\section*{Binary frames and a convex likelihood: a statement with six comments}

\textbf{Statement.} A jot is a photosite that delivers one bit per frame. Let the index $m$ run over all pairs of jot and frame. The photoelectron counts $K_m$ are independent Poisson variables with means
\begin{equation}
\lambda_m(c)=\sum_j A_{mj}c_j ,
\label{eq:lin}
\end{equation}
where $c$ is the vector of image coefficients. It ranges over a convex set $C$ on which every $\lambda_m(c)\ge 0$. The bit is $b_m=1$ if $K_m\ge q$ and $b_m=0$ otherwise, with an integer threshold $q$. The test acts on the integer count itself, without read noise. Then the negative log-likelihood
\begin{equation}
L(c)=-\sum_m \log \Pr(b_m\,|\,\lambda_m(c))
\label{eq:L}
\end{equation}
is convex on $C$, and each local minimum of finite value is global.

Logarithms are natural, and $-\log 0=+\infty$. For $q\le 0$ every bit is one with certainty, so $L=0$ and the statement holds. From here on $q\ge 1$. Each comment takes the form of a problem with its solution.

\subsection*{Comment 1, on ``the bit is one if $K_m\ge q$''}

\textbf{Problem 1.} Write $p_0(\lambda)$ and $p_1(\lambda)$ for the probabilities of a zero and a one at exposure $\lambda$. Show that both are integrals of one and the same density.

\textbf{Solution.} A zero means at most $q-1$ electrons, so
\begin{equation}
p_0(\lambda)=\sum_{k=0}^{q-1}e^{-\lambda}\frac{\lambda^k}{k!},\qquad p_1=1-p_0 .
\label{eq:p0}
\end{equation}
Differentiate term by term. The factor $\lambda^k$ yields the term of order $k-1$ with a plus sign, and the factor $e^{-\lambda}$ yields the term of order $k$ with a minus sign. Neighbouring terms cancel, and the last one survives:
\begin{equation}
p_0'(\lambda)=-f(\lambda),\qquad f(\lambda)=\frac{\lambda^{q-1}e^{-\lambda}}{(q-1)!}.
\label{eq:f}
\end{equation}
Since $p_0(0)=1$ and $p_0\to 0$ as $\lambda\to\infty$,
\begin{equation}
p_1(\lambda)=\int_0^\lambda f(t)\,dt,\qquad p_0(\lambda)=\int_\lambda^\infty f(t)\,dt .
\label{eq:int}
\end{equation}
The discrete count has turned into two areas under a smooth curve, to the left and to the right of $\lambda$. The next two comments need one more property of that curve, its logarithmic slope
\begin{equation}
s(\lambda)=\frac{f'(\lambda)}{f(\lambda)}=\frac{q-1}{\lambda}-1 ,
\label{eq:s}
\end{equation}
which falls with $\lambda$ for $q\ge2$ and is constant for $q=1$.

\subsection*{Comment 2, on ``convex'', for a bit that is one}

\textbf{Problem 2.} Show that $p_1$ is not concave for $q\ge 2$, so that concavity of the probability cannot be the reason for the statement. Then show that $g_1=-\log p_1$ is nevertheless strictly convex for $\lambda>0$ and every $q\ge1$.

\textbf{Solution.} From \eqref{eq:int}, $p_1''=f'=sf$. By \eqref{eq:s} this is positive for $0<\lambda<q-1$, an interval that exists for $q\ge2$. There $p_1$ curves upward.

For the logarithm, $g_1'=-f/p_1$, and a second derivative gives
\begin{equation}
g_1''=\frac{f^2-f'p_1}{p_1^2}=\frac{f\,(f-s\,p_1)}{p_1^2}.
\label{eq:g1}
\end{equation}
The sign rests on the bracket. Write $f(\lambda)=f(0)+\int_0^\lambda s(t)f(t)\,dt$ and subtract $s(\lambda)p_1(\lambda)=\int_0^\lambda s(\lambda)f(t)\,dt$:
\begin{equation}
f-s\,p_1=f(0)+(q-1)\int_0^\lambda\left(\frac1t-\frac1\lambda\right)f(t)\,dt .
\label{eq:b1}
\end{equation}
For $q=1$ the integral term vanishes and $f(0)=1$. For $q\ge2$ we have $f(0)=0$, and the integrand is positive for $t<\lambda$. The bracket is positive in both cases, hence $g_1''>0$.

A sample point shows the two curvatures side by side. At $q=3$ and $\lambda=1$, $p_1''$ is 0.184, while $g_1''$ is 2.96. Both are positive: the probability is convex there, and so is its negative logarithm.

\subsection*{Comment 3, on ``convex'', for a bit that is zero}

\textbf{Problem 3.} Show that $g_0=-\log p_0$ is convex, and find the thresholds for which it is strictly convex.

\textbf{Solution.} Now $g_0'=f/p_0$, and with $p_0'=-f$
\begin{equation}
g_0''=\frac{f'p_0+f^2}{p_0^2}=\frac{f\,(f+s\,p_0)}{p_0^2}.
\label{eq:g0}
\end{equation}
The density vanishes at infinity, so $f(\lambda)=-\int_\lambda^\infty s(t)f(t)\,dt$. Adding $s(\lambda)p_0(\lambda)$ gives
\begin{equation}
f+s\,p_0=(q-1)\int_\lambda^\infty\left(\frac1\lambda-\frac1t\right)f(t)\,dt .
\label{eq:b0}
\end{equation}
The integrand is positive for $t>\lambda$. Hence $g_0''>0$ for $q\ge2$ and $g_0''=0$ for $q=1$.

The two lowest thresholds can be written out:
\begin{equation}
q=1:\ g_0=\lambda;\qquad q=2:\ g_0=\lambda-\log(1+\lambda),\quad g_0''=\frac{1}{(1+\lambda)^2}.
\label{eq:low}
\end{equation}
With a one-electron threshold a zero bit therefore contributes a slope and no curvature. This difference returns in Comment 5.

\subsection*{Comment 4, on linearity and on ``each local minimum is global''}

\textbf{Problem 4.} Carry convexity from one exposure to the whole coefficient vector, including points of $C$ where some exposure is zero. Deduce the claim about local minima. Find out what changes if each jot also collects a known mean number $d_m\ge0$ of dark electrons.

\textbf{Solution.} First close the gap at $\lambda=0$. The function $g_0$ is continuous there with $g_0(0)=0$, so its convexity inequality extends from $\lambda>0$ to $\lambda\ge0$ by taking limits. The function $g_1$ has the value $+\infty$ at zero. If an endpoint of a segment lies there, the right side of the inequality is infinite at every inner point, and the inequality holds.

Take $c,c'\in C$ and $0<\theta<1$. Linearity gives
\begin{equation}
\lambda_m\big((1-\theta)c+\theta c'\big)=(1-\theta)\lambda_m(c)+\theta\lambda_m(c') .
\label{eq:seg}
\end{equation}
Apply the convexity of $g_{b_m}$ to the right side and sum over $m$. Independence has made $L$ a sum, and a sum of convex functions is convex:
\begin{equation}
L\big((1-\theta)c+\theta c'\big)\le(1-\theta)L(c)+\theta L(c') .
\label{eq:conv}
\end{equation}
The signs of the $A_{mj}$ entered through the condition $\lambda_m\ge0$. Nonnegative weights and nonnegative coefficients satisfy it.

Now let $c^*$ be a local minimum of finite value, and suppose some $c'\in C$ had $L(c')<L(c^*)$. By \eqref{eq:conv} with $c=c^*$, every point of the segment with $\theta>0$ would have $L<L(c^*)$. Points with small $\theta$ lie arbitrarily close to $c^*$, which contradicts local minimality. So no such $c'$ exists.

If dark electrons are Poisson distributed and independent of the photoelectrons, the counts add to a Poisson variable of mean $\lambda_m=d_m+\sum_jA_{mj}c_j$. Equation \eqref{eq:seg} still holds, because $(1-\theta)d_m+\theta d_m=d_m$. Nothing else in the proof used the missing offset, so convexity survives a known dark current.

\subsection*{Comment 5, on ``global'', which does not say ``unique''}

\textbf{Problem 5.} Show that two global minimizers of finite value give the same exposure to every jot whose term in $L$ is strictly convex. Then take a model of three jots and two coefficients $c_1,c_2\ge0$ with exposures $c_1+c_2$, $c_1$, $c_2$ and bits $1,0,0$. Find all minimizers for $q=1$ and for $q=2$.

\textbf{Solution.} Suppose two minimizers differed in the exposure of such a jot. At their midpoint its term would lie strictly below the mean of the two end values, and all other terms would lie at or below theirs. Then $L$ at the midpoint would be smaller than the minimum, a contradiction. By Comments 2 and 3, for $q\ge2$ this fixes all exposures, and $c$ is unique if the columns of $A$ are linearly independent. For $q=1$ it fixes the exposures of the jots that fired.

\emph{Threshold one.} With $u=c_1+c_2$,
\begin{equation}
L=u-\log(1-e^{-u}),\qquad \frac{dL}{du}=1-\frac{1}{e^u-1}.
\label{eq:flat}
\end{equation}
The slope vanishes at $e^u=2$. Every pair with $c_1+c_2=\log2$ and $c_1,c_2\ge0$ is a global minimizer. The data fix the sum at 0.693 and leave the split between the coefficients open. The minimizers form a segment, on which $L$ has the common value $2\log 2$.

\emph{Threshold two.} The columns $(1,1,0)$ and $(1,0,1)$ are independent, so there is at most one minimizer. The exchange $c_1\leftrightarrow c_2$ leaves $L$ unchanged, which suggests a stationary point at $c_1=c_2=a$. From $g_0'=f/p_0$ and $g_1'=-f/p_1$ at $q=2$,
\begin{equation}
\frac{a}{1+a}-\frac{2a}{e^{2a}-1-2a}=0
\quad\Longrightarrow\quad e^{2a}=3+4a .
\label{eq:q2}
\end{equation}
The function $e^{2a}-3-4a$ is convex, equals $-2$ at $a=0$ and grows without bound, so it has one positive root, at $a=$ 0.962. The gradient of the convex function $L$ is zero there, so the slope along every segment that leaves the point starts at zero and does not decrease. The point is the global minimizer.

The same three bits thus leave a segment of solutions at one threshold and a single solution at the other. Convexity holds in both cases.

\subsection*{Comment 6, on using the statement: one-electron threshold, 4 by 4 jots per pixel}

\textbf{Problem 6.} A model sensor has $q=1$ and divides each pixel into 4 by 4 jots. Box interpolation spreads the mean number $c_n$ of photoelectrons per frame in pixel $n$ equally over its 16 jots. The scene is static over $T=$ 20 frames, and the jots are reset between frames, with independent counts. Four pixels deliver $S=0$, 80, 240 and 320 ones in total. The search is confined to $0\le c_n\le c_{\max}$ with $c_{\max}=$ 100. Find the maximum-likelihood image and the curvature of $L$ at interior minima. Then include a known dark mean $d$ per jot and frame.

\textbf{Solution.} The weights are $A_{mn}=1/16$ if jot $m$ lies in pixel $n$, and zero otherwise. Each exposure contains one coefficient, so $L$ splits into a sum over pixels. Each pixel supplies $N=16T=$ 320 bits, and its part is
\begin{equation}
L_n(c_n)=(N-S_n)\frac{c_n}{16}-S_n\log\left(1-e^{-c_n/16}\right).
\label{eq:box}
\end{equation}
The positions of the ones within the pixel and their order in time have dropped out; the total $S_n$ suffices.

\emph{Interior case, $0<S_n<N$.} Setting the derivative to zero gives $e^{c_n/16}-1=S_n/(N-S_n)$, hence
\begin{equation}
\hat c_n=16\,\log\frac{N}{N-S_n}.
\label{eq:hat}
\end{equation}
Since $S_n>0$, $L_n$ is strictly convex, and this stationary point is its one minimizer, provided that $\hat c_n\le c_{\max}$. The second derivative of \eqref{eq:box} is $S_n e^{c_n/16}/[256\,(e^{c_n/16}-1)^2]$. At $\hat c_n$ it becomes
\begin{equation}
L_n''(\hat c_n)=\frac{N(N-S_n)}{256\,S_n},\qquad
w_n=\frac{1}{\sqrt{L_n''(\hat c_n)}}=16\sqrt{\frac{S_n}{N(N-S_n)}} .
\label{eq:w}
\end{equation}
The length $w_n$ is the displacement at which the quadratic part of $L_n$ has risen by $1/2$. It grows with $S_n$: the minimum flattens as the pixel fills with ones.

\emph{Dark case, $S_n=0$.} Here $L_n=Tc_n$, a straight line of positive slope, and the minimizer is the boundary point $c_n=0$.

\emph{Full case, $S_n=N$.} Here $L_n=-N\log(1-e^{-c_n/16})$ falls strictly towards zero and never reaches it. On the unbounded range $c_n\ge0$ there is no minimizer, although $L_n$ is convex. The confined search has one, $c_n=c_{\max}$, and this value reports the bound of the search rather than the light.

Only the two partly filled pixels have a minimum inside the plotted range, and the one with more ones has the flatter minimum. The curves show $L_n$ from \eqref{eq:box} against $c_n$ for the four totals, with $N=$ 320 bits per pixel and no dark electrons; vertical lines mark the estimates \eqref{eq:hat}. The dark pixel gives a rising straight line, and the curve of the full pixel falls throughout.

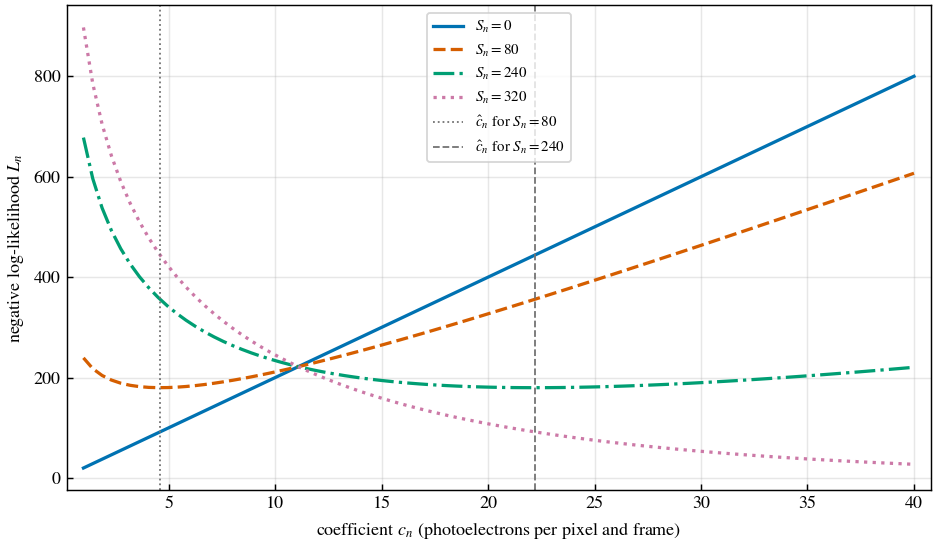

The results, in photoelectrons per pixel and frame, are

\begin{center}
\begin{tabular}{cccc}
ones $S_n$ & ones per frame $S_n/T$ & estimate $\hat c_n$ & width $w_n$ \\
\hline
0 & 0 & 0 & -- \\
80 & 4 & 4.60 & 0.516 \\
240 & 12 & 22.2 & 1.55 \\
320 & 16 & 100 (bound) & -- \\
\end{tabular}
\end{center}

In the two interior rows the estimate exceeds the number of ones per frame. This follows from $-\log(1-x)>x$ for $0<x<1$ with $x=S_n/N$: a jot that collects several electrons still reports a single one.

Every $L_n$ has one minimizer on the confined range, so the four-pixel image is unique. A search that stops at any local minimum of $L$ on this range has found it.

\emph{Dark electrons.} With offset $d$ the exposure is $\lambda=d+c_n/16$. In terms of $\lambda$ the function is the same as before, now restricted to $\lambda\ge d$. If its unrestricted minimizer lies below $d$, convexity makes $L_n$ nondecreasing on the whole allowed range, and the minimizer moves to $c_n=0$. Therefore, for $S_n<N$ and as long as the result stays below $c_{\max}$,
\begin{equation}
\hat c_n=\max\left(0,\ 16\left[\log\frac{N}{N-S_n}-d\right]\right).
\label{eq:dark}
\end{equation}
For an assumed $d=$ 0.02, the pixel with 80 ones gives 4.28 photoelectrons per frame instead of 4.60. A pixel with 4 ones gives zero, because $\log[N/(N-S_n)]$ is then 0.0126, which is less than $d$. Clipping the negative value to zero is thus the exact constrained maximum-likelihood solution of this model, and convexity is what proves it.